# Polarisation correlation of annihilation photons

An electron and a positron annihilate at rest, and both photons Compton-scatter through 60°. Let $R$ be the coincidence rate for perpendicular scattering planes divided by that for parallel planes. **How does $R$ respond when the source or a scattering angle changes?**

## Baseline

We work at tree level with $\hbar=c=1$, point detectors and free, unpolarised target electrons at rest, summing over scattered polarisations. The photons fly along $\pm\mathbf n$, with $\mathbf n$ along $z$. Azimuths share one $x$ axis and one sense; each scattering angle $\theta_i$ is measured from its photon's direction.

Take momenta $k_{1,2}=m(1,\pm\mathbf n)$, with $m$ the electron mass, and real transverse polarisations $\epsilon_i=(0,\mathbf e_i)$. Write $\hat k=\gamma^\mu k_\mu$ and $S_i=\boldsymbol\sigma\cdot\mathbf e_i$. With Dirac-representation rest spinors $u\propto(\xi,0)$ and $v\propto(0,\eta)$, the two diagrams give

$$\mathcal M\propto\bar v(\hat\epsilon_2\hat k_1\hat\epsilon_1+\hat\epsilon_1\hat k_2\hat\epsilon_2)u\propto\eta^\dagger(S_1\sigma_zS_2-S_2\sigma_zS_1)\xi=-2i\,\mathbf n\cdot(\mathbf e_1\times\mathbf e_2)\,\eta^\dagger\xi .$$

Since $\eta^\dagger\xi$ is a rotational scalar, the spin singlet alone contributes. The photon state is $(|xy\rangle-|yx\rangle)/\sqrt2$.

For polarisation azimuth $a$ and scattering-plane azimuth $\phi$, the Klein–Nishina formula at photon energy $m$ and fixed $\theta$ gives

$$\frac{d\sigma}{d\Omega}\propto g-2\sin^2\theta\cos^2(\phi-a)\propto1-A\cos2(\phi-a),$$

$$g=2-\cos\theta+\frac1{2-\cos\theta},\qquad \frac1A=\frac g{\sin^2\theta}-1 .$$

Mirror symmetry in the scattering plane excludes a circular-polarisation term, so each scatterer measures $1-A(\sigma_z\cos2\phi+\sigma_x\sin2\phi)$ in the $x,y$ basis. The expectation value of the product is

$$W=1-A_1A_2\cos2(\phi_1-\phi_2).$$

Hence $R=(1+X)/(1-X)$ with $X=A_1A_2$, and for equal angles

$$R=1+\frac{2\sin^4\theta}{g^2-2g\sin^2\theta}.$$

The baseline has $A=$ 0.529, $X_0=$ 0.280 and $R_0=$ 1.78.

## Reasoning

The excess $R-1=2X/(1-X)$ follows $X$ in sign and responds more than proportionally.

1. **Use a separable mixture of crossed polarisations with random axis.** A pair polarised along $a$ and $a+\pi/2$ gives $[1-A_1\cos2(\phi_1-a)][1+A_2\cos2(\phi_2-a)]$. Averaging uniformly over $a$ leaves $1-\tfrac12A_1A_2\cos2(\phi_1-\phi_2)$. So $X$ halves, and the excess falls below half.

2. **Fix the mixture's axes.** Equal weights of $|xy\rangle$ and $|yx\rangle$ give $1-A_1A_2\cos2\phi_1\cos2\phi_2$, so $X=A_1A_2\cos^22\phi_1$. The ratio is unchanged at $\phi_1=0$, and the excess vanishes at $\phi_1=\pi/4$.

3. **Raise both angles to 90°.** The factor $\sin^2\theta$ grows by 1.33 and $g$ by the smaller factor 1.15, so $A$ and $R$ rise. From there on, $\sin^2\theta$ no longer grows while $g$ does, so the maximum lies at a smaller angle.

4. **Move one detector to 120°.** Its $\sin^2\theta$ is unchanged, but the larger recoil raises $g$ by a factor 1.34, so $R$ falls.

## Calculation

The optimum angle follows from minimising $g/\sin^2\theta$.

| Change | $X/X_0$ | $(R-1)/(R_0-1)$ | $R$ |
|---|---|---|---|
| None | 1 | 1 | 1.78 |
| Mixture, random axis | 1/2 | 0.419 | 1.33 |
| Mixture, fixed axes, $\phi_1=0$ | 1 | 1 | 1.78 |
| Mixture, fixed axes, $\phi_1=\pi/4$ | 0 | 0 | 1 |
| Both angles 90° | 1.59 | 2.05 | 2.60 |
| Both at the optimum, 81.7° | 1.71 | 2.36 | 2.84 |
| One angle 120° | 0.659 | 0.582 | 1.45 |

Even at the optimum angle, the random-axis mixture reaches just 1.63, below the entangled baseline. The fixed-axis mixture reproduces that baseline at $\phi_1=0$. Rotating both detectors together about $z$ separates the two sources, because the entangled rate depends on the azimuths through $\phi_1-\phi_2$ alone.

Can any scattering angle lift the random-axis mixture to the entangled baseline $R_0$? The plot shows $R$ for the entangled pair, with both angles equal to $\theta$ or with one angle varied and the other held at 60°, and for the mixture with both angles equal to $\theta$. All three curves peak at 81.7° and fall to 1 for forward and backward scattering, but only the two entangled curves rise above $R_0$.

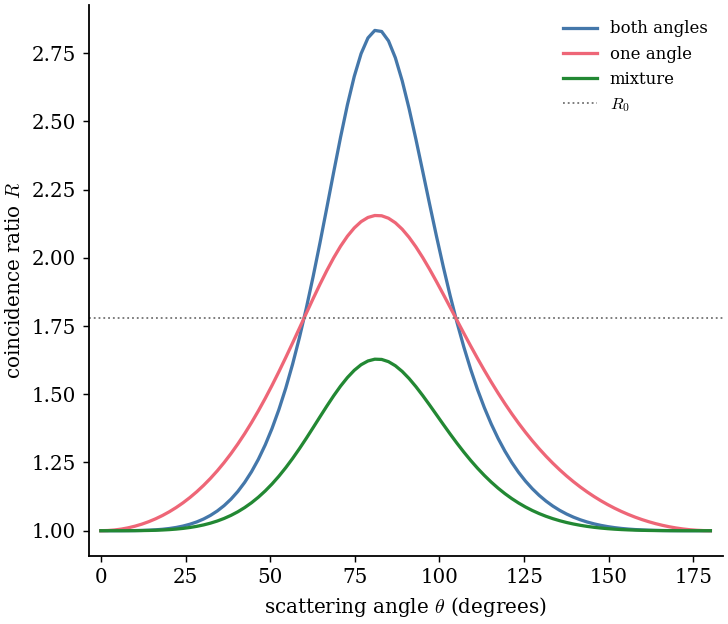

